Appendix A. Depletion of a doped layer by randomly placed metallic precipitates: a wrong threshold and its repair

The argument in Section A.2 is wrong, and so is its answer. It concludes that metallic precipitates of number density n_p, each inside a depletion sphere of radius r_s, leave no neutral material once 4πn_p r_s³/3 reaches 1. For randomly placed precipitates the neutral fraction is positive at every finite density. In the model of As precipitates in annealed low-temperature InGaAs used below, it lies between 6.4% and 37% at the supposed threshold. The premises and the one-precipitate solution of Section A.1 are sound, and both the wrong attempt and the mended derivation start from them.

A.1 Premises and the single precipitate

SI units are used, and q > 0 is the elementary charge. The semiconductor is n-type and in equilibrium, with uniform permittivity ε = ε_r ε₀, a uniform density N of ionised donors and no other charged defects. Charge is treated as continuous. The layer is treated as unbounded, so that its surface and substrate do not enter. In the depletion approximation, adopted throughout, each point of the semiconductor is either neutral, with electron density N, or depleted, with charge density qN.

The precipitates are metal spheres of a common radius r₀. Let qU be the height of the conduction-band edge above its value in neutral material, both measured from the common Fermi level. The barrier at the contact fixes this band bending at the same value V > 0 on every precipitate, whatever charge the precipitate carries. Since U is the negative of the electrostatic potential, Poisson's equation for a charge density ρ reads ∇²U = ρ/ε. With κ = qN/ε the problem is

∇²U = κ in the semiconductor where U > 0,
U = 0 and ∇U = 0 in neutral material and on its border,
U = V in and on the metal.   (A1)

Random placement means that the centres are independent and uniformly distributed, forming a Poisson process of density n_p. Metal spheres that intersect count as one body. We take the statistically homogeneous solution of (A1), with 0 ≤ U ≤ V. The quantity sought is the neutral fraction f of the total volume, which equals the probability that U = 0 at a fixed point. The electron density averaged over the layer is fN.

For one precipitate alone, the depleted region is a shell r₀ < r < r_s with zero field at its outer edge. Integrating the first line of (A1) inward from r_s gives the slope of the band bending U₁, and a second integration gives U₁ itself:

−dU₁/dr = (κ/3)(r_s³/r² − r),   (A2)

U₁(r) = (κ/6)(2r_s³/r − 3r_s² + r²).   (A3)

We extend U₁ by the value V for r < r₀ and by zero for r > r_s. The condition U₁(r₀) = V determines the depletion radius:

V = qN(2r_s³/r₀ − 3r_s² + r₀²)/(6ε).   (A4)

The bracket vanishes at r_s = r₀ and has the derivative 6r_s(r_s − r₀)/r₀ with respect to r_s. It therefore rises without limit for r_s > r₀, and each V gives one root in that range. By Gauss's law the precipitate carries the charge −Q₀, where

Q₀ = −4πεr₀² U₁′(r₀) = (4π/3)qN(r_s³ − r₀³).   (A5)

A prime denotes d/dr. Two dimensionless quantities describe an assembly of precipitates:

x = 4πn_p r_s³/3,   a = r₀/r_s.   (A6)

A.2 The attempt (wrong)

Line W1. Around each precipitate, the sphere of radius r_s given by (A4) contains no neutral semiconductor.

Line W2. A large volume Ω contains n_pΩ precipitates on average, and the volumes of their spheres add up to n_pΩ × 4πr_s³/3 = xΩ.

Line W3. The volume without neutral semiconductor is therefore xΩ, until it fills the whole of Ω.

Line W4. The neutral fraction is then

f_W = 1 − x for x < 1,   f_W = 0 for x ≥ 1   (wrong),   (A7)

and the layer is completely depleted at and above the density

n_c = 3/(4πr_s³).   (A8)

To represent As precipitates in low-temperature InGaAs, take a model with four assumed parameters: a relative permittivity ε_r = 14, a donor density N = 1.0 × 10¹⁸ cm⁻³, a precipitate radius r₀ = 3 nm and a barrier corresponding to a band bending V = 0.3 V. All numerical results below belong to this model. Equation (A4) gives r_s = 14.4 nm, so that a = 0.208 and n_c = 7.92 × 10¹⁶ cm⁻³.

The wrong answer is thus that 7.92 × 10¹⁶ randomly placed precipitates per cm³ remove every conduction electron from the layer.

A.3 The symptom

Equation (A7) makes no reference to where the precipitates are. It predicts complete depletion at x ≥ 1 even if the arrangement leaves a large empty region. A wall held at the finite band bending V, however, depletes a cavity of limited size, and a random arrangement contains empty regions of every size. Two steps turn this into a contradiction.

The first step is the probability of an empty region. One centre placed at random in Ω misses a region of volume v with probability 1 − v/Ω. For n_pΩ independent centres, the probability that all of them miss it is

P₀(v) = lim (1 − v/Ω)^(n_pΩ) = exp(−n_p v),   (A9)

where the limit is Ω → ∞ at fixed n_p.

The second step is a comparison rule. Let U_A and U_B be non-negative functions that obey the first two lines of (A1) in a bounded region of semiconductor, with U_A ≥ U_B on its boundary. Then U_A ≥ U_B throughout the region. To prove this, suppose that U_B > U_A on some subset. There U_B is positive, so ∇²U_B = κ, while ∇²U_A is either κ or zero. The difference U_B − U_A then has a non-negative Laplacian in the subset and vanishes on its boundary. By the maximum principle it cannot be positive inside, which contradicts the supposition.

Now take a point P and measure r from it. The function κr²/6 obeys the first two lines of (A1), vanishes at P and reaches V at the radius

R_v = √(6εV/(qN)).   (A10)

If no centre lies within R_v + r₀ of P, the ball of radius R_v contains no metal, and on its surface U ≤ V = κR_v²/6. The comparison rule gives U ≤ κr²/6 inside the ball, hence U = 0 at P. The probability of this empty region follows from (A9), and so

f ≥ f_V = exp(−gx),   g = [(R_v + r₀)/r_s]³.   (A11)

The right side is positive at every finite density, whereas (A7) gives zero for all x ≥ 1. A sharp density for complete depletion is therefore incompatible with the premises. In the model R_v = 37.3 nm and g = 21.7, which gives f_V = 3.6 × 10⁻¹⁰ at x = 1. This refutes (A7), and Section A.5 supplies a larger lower bound at the same density.

A.4 The faulty line

Line W2 is a correct sum, and line W1 is confirmed in Section A.5. The fault is in line W3, which equates the sum of the volumes of the spheres with the volume that is free of neutral material.

That equality holds if the spheres are disjoint. In that case the function equal to U₁ around each centre and to zero elsewhere solves (A1), and f = 1 − x. Random placement does not meet this condition. By Slivnyak's theorem, the other centres seen from a given centre of a Poisson process again form a Poisson process of the same density. Two spheres overlap when their centres are closer than 2r_s, so a sphere overlaps on average

n_p × 4π(2r_s)³/3 = 8x

others. By (A9) it overlaps none with probability exp(−8x). At x = 1 this probability is 3.4 × 10⁻⁴, and it is the fraction of the precipitates for which the isolation assumed in line W3 is true.

The effect on the volume count follows from the number k of spheres that contain a fixed point. This is the number of centres within r_s of the point, and it has the Poisson distribution

P_k = e^(−x) x^k/k!.   (A12)

The mean of k is x. Thus x is the mean number of times a point is covered, while the fraction covered at least once is 1 − P₀ = 1 − e^(−x). Line W3 counts a point k times when it should count it once, and the excess is

Σ (k − 1)P_k = x − 1 + e^(−x),   (A13)

with the sum taken over k ≥ 1. At x = 1 the spheres cover 36.8% of the volume once and 26.4% more than once, and they miss the remaining 36.8%.

Line W3 cannot be rescued by charge neutrality either. If every precipitate kept the charge −Q₀, neutrality would require a depleted fraction n_pQ₀/(qN) = x(1 − a³) wherever the precipitates stood, and the volume lost in overlaps would be made up outside the spheres. But (A1) fixes the band bending of a precipitate and leaves its charge to adjust. Neighbours raise U around it, and less charge is then needed to hold it at V, as inequality (A17) below proves.

A.5 The mended derivation

The overlap and the adjustment of the charges each give a bound on f.

Step 1: the spheres are free of neutral material. Let U_i be the function U₁ centred on precipitate i, and consider the semiconductor in the shell r₀ < r < r_s around that centre. On the inner surface U = U_i = V. On the outer surface U ≥ 0 = U_i. On any other metal surface that enters the shell, U = V ≥ U_i. The comparison rule gives U ≥ U_i in this region, and the same inequality holds trivially in the metal and beyond r_s. Since it holds for every i, and U₁ does not increase with distance,

U ≥ U₁(d),   (A14)

where d is the distance from the point considered to the nearest centre.

It follows that U > 0 wherever d < r_s, which confirms line W1. A neutral point must lie outside all the spheres, and by (A9)

f ≤ e^(−x).   (A15)

The quantity e^(−x) is the fraction left uncovered by spheres of fixed radius r_s. It is an upper bound on f because (A14) allows depletion outside the spheres as well.

Step 2: neighbours reduce the charge of a precipitate. Let −Q_i be the charge on the exposed surface of precipitate i, and put w = U − U_i in its shell. There ∇²U_i = κ. The Laplacian of U is at most κ: it is κ in depleted semiconductor and zero inside metal, and the metal surfaces carry negative charge because U ≤ V. Hence ∇²w ≤ 0 in the shell.

Let W(r) be the average of w over the sphere of radius r about centre i. Averaging the inequality over directions gives (r²W′)′ ≤ 0, so r²W′ does not increase outward. Its value at the inner surface follows from Gauss's law and (A5); any part of that surface buried in another precipitate has zero field and contributes nothing to Q_i. Therefore

r²W′(r) ≤ r₀²W′(r₀) = (Q₀ − Q_i)/(4πε).   (A16)

Divide by r² and integrate from r₀ to r_s. Since W(r₀) = 0 and the integral of 1/r² is (r_s − r₀)/(r₀r_s),

Q₀ − Q_i ≥ 4πε W(r_s) r₀r_s/(r_s − r₀).   (A17)

On the outer surface U_i vanishes, so W(r_s) is the average of U itself over that surface. By (A14) it is positive whenever another depletion sphere reaches the surface, and Q_i is then smaller than Q₀.

Step 3: the average over arrangements. Write ⟨ ⟩ for this average. At each point of the outer surface, U is at least U₁(d), with d now the distance to the nearest of the other centres. By Slivnyak's theorem and (A9), the probability that d < r is 1 − exp(−4πn_p r³/3). The value U₁(d) is the integral of −U₁′ over those radii between r₀ and r_s that exceed d. Averaging under the integral, inserting (A2) and setting s = r/r_s gives

⟨W(r_s)⟩ ≥ ⟨U₁(d)⟩ = (κr_s²/3) J(x, a),   (A18)

J(x, a) = ∫ₐ¹ (1/s² − s)[1 − exp(−xs³)] ds.   (A19)

The integrand is positive for a < s < 1, so J > 0 for x > 0. Expanding the exponential and integrating term by term gives the equivalent series, summed over k ≥ 1:

J = Σ (−1)^(k+1) (x^k/k!) [(1 − a^(3k−1))/(3k − 1) − (1 − a^(3k+2))/(3k + 2)].

Insert (A18) into the average of (A17) and multiply by n_p/(qN). With εκ = qN and the definitions (A6), the result is

n_p⟨Q₀ − Q_i⟩/(qN) ≥ xaJ/(1 − a).   (A20)

Step 4: neutrality. The band bending is bounded and statistically homogeneous, so the mean of ∇²U vanishes, and with it the mean charge density. The depleted semiconductor therefore takes up the volume fraction

n_p⟨Q_i⟩/(qN) = x(1 − a³) − n_p⟨Q₀ − Q_i⟩/(qN).

By (A9) the metal takes up the fraction 1 − exp(−xa³). Subtracting both fractions from 1 leaves

f = 1 − x + n_p⟨Q₀ − Q_i⟩/(qN) + [exp(−xa³) − 1 + xa³].   (A21)

The square bracket is non-negative because e^(−y) ≥ 1 − y for every real y. With (A20),

f ≥ f_L = 1 − x + xaJ(x, a)/(1 − a).   (A22)

Result. Inequalities (A11), (A15) and (A22) together replace the wrong equation (A7):

max(f_L, f_V) ≤ f ≤ e^(−x).   (A23)

This holds for equal metal spheres with Poisson-distributed centres and a common fixed band bending, in an unbounded, uniformly doped semiconductor at equilibrium, within the depletion approximation.

Since f_L > 1 − x and f_V > 0, the attempt underestimates the neutral fraction at every positive density. For x ≤ 1 its error is at most e^(−x) − 1 + x ≤ x²/2, so (A7) is correct to first order in x. The attempt goes wrong by carrying this dilute limit to x = 1.

Compared with the two bounds (A23), the wrong value f_W is accurate at small x but lies below both at every positive density, as the plot shows for the model with V = 0.3 V and a = 0.208. At the supposed threshold x = 1, where f_W reaches zero, the true fraction lies between 0.0645 and 0.368. Slightly beyond it the lower bound passes from f_L to f_V, which is positive but too small to be seen on this scale.

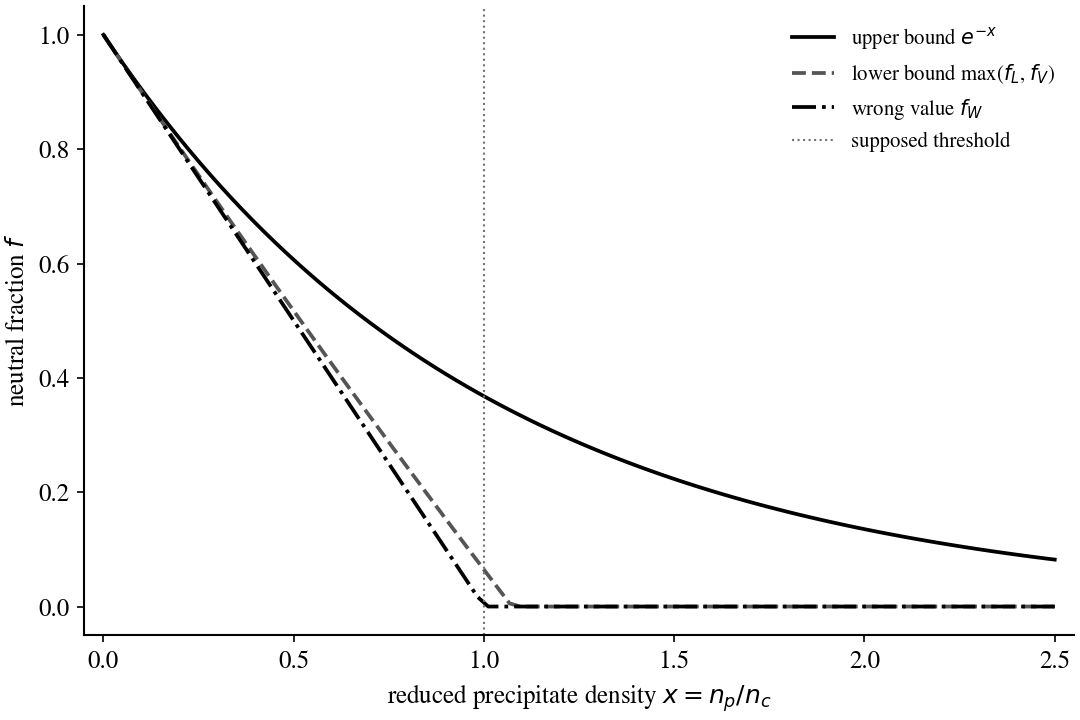

Complete depletion has to be replaced by a tolerance f ≤ f_t, with 0 < f_t < 1. By (A23), the condition x ≥ 1 − f_t taken from the attempt is necessary for this, but equality in it does not suffice. A sufficient condition is

x ≥ ln(1/f_t),  that is,  n_p ≥ 3 ln(1/f_t)/(4πr_s³).   (A24)

A.6 Size of the error for As precipitates in the InGaAs model

At the supposed threshold n_c = 7.92 × 10¹⁶ cm⁻³, the metal occupies 0.89% of the volume. An isolated precipitate would hold a charge of magnitude Q₀ = 12.5 q. Equation (A19) gives J = 0.246, and by (A20) the mean charge in the random arrangement is smaller than Q₀ by at least 6.5%. The bounds (A23) become

0.0645 ≤ f ≤ 0.368   at x = 1.

The electron density averaged over the layer thus lies between 6.4 × 10¹⁶ and 3.7 × 10¹⁷ cm⁻³, where the attempt gives zero. Table A1 makes the same comparison at other densities.

Table A1. Neutral fraction in the model with V = 0.3 V. The lower bound is f_L in the rows with x ≤ 1 and f_V in the other two.

x | n_p (cm⁻³) | wrong value f_W | lower bound | upper bound
1/4 | 1.98 × 10¹⁶ | 3/4 | 0.754 | 0.779
1/2 | 3.96 × 10¹⁶ | 1/2 | 0.517 | 0.607
3/4 | 5.94 × 10¹⁶ | 1/4 | 0.287 | 0.472
1 | 7.92 × 10¹⁶ | 0 | 0.0645 | 0.368
2 | 1.58 × 10¹⁷ | 0 | 1.3 × 10⁻¹⁹ | 0.135
4 | 3.17 × 10¹⁷ | 0 | 1.7 × 10⁻³⁸ | 0.0183

The error can also be expressed as the density needed to reach a tolerance, here f_t = 0.01. The attempt asks for x = 0.99, or n_p = 7.84 × 10¹⁶ cm⁻³. The sufficient condition (A24) asks for x = 4.61, or n_p = 3.65 × 10¹⁷ cm⁻³.

A necessary condition follows from f_L. With y = xs³, the derivative of xJ with respect to x is the integral (A19) with its square bracket replaced by 1 − e^(−y) + ye^(−y), which is at most 2y. Since the integral of s − s⁴ from 0 to 1 is 3/10, this derivative is at most 3x/5. Hence f_L decreases steadily for x < 5(1 − a)/(3a) = 6.36. Within that range it falls to f_t at x = 1.06, so no density below 8.41 × 10¹⁶ cm⁻³ meets the tolerance. The least density that meets it is therefore between 1.07 and 4.65 times the value given by the attempt.

The assumed barrier enters through r_s, which sets both n_c and a. Table A2 repeats the calculation at x = 1 for two further assumed band bendings, with ε_r, N and r₀ unchanged.

Table A2. Bounds on the neutral fraction at the supposed threshold, where the attempt gives f = 0.

V (V) | r_s (nm) | n_c (cm⁻³) | lower bound f_L | upper bound
0.1 | 10.6 | 2.01 × 10¹⁷ | 0.0901 | 0.368
0.3 | 14.4 | 7.92 × 10¹⁶ | 0.0645 | 0.368
0.5 | 16.8 | 5.04 × 10¹⁶ | 0.0547 | 0.368

Across these rows a higher barrier enlarges the depletion sphere and lowers both n_c and f_L, while the upper bound stays at 1/e. For each of the three barriers, a layer at the supposed threshold x = 1 retains at least 5.4% of its volume as neutral material.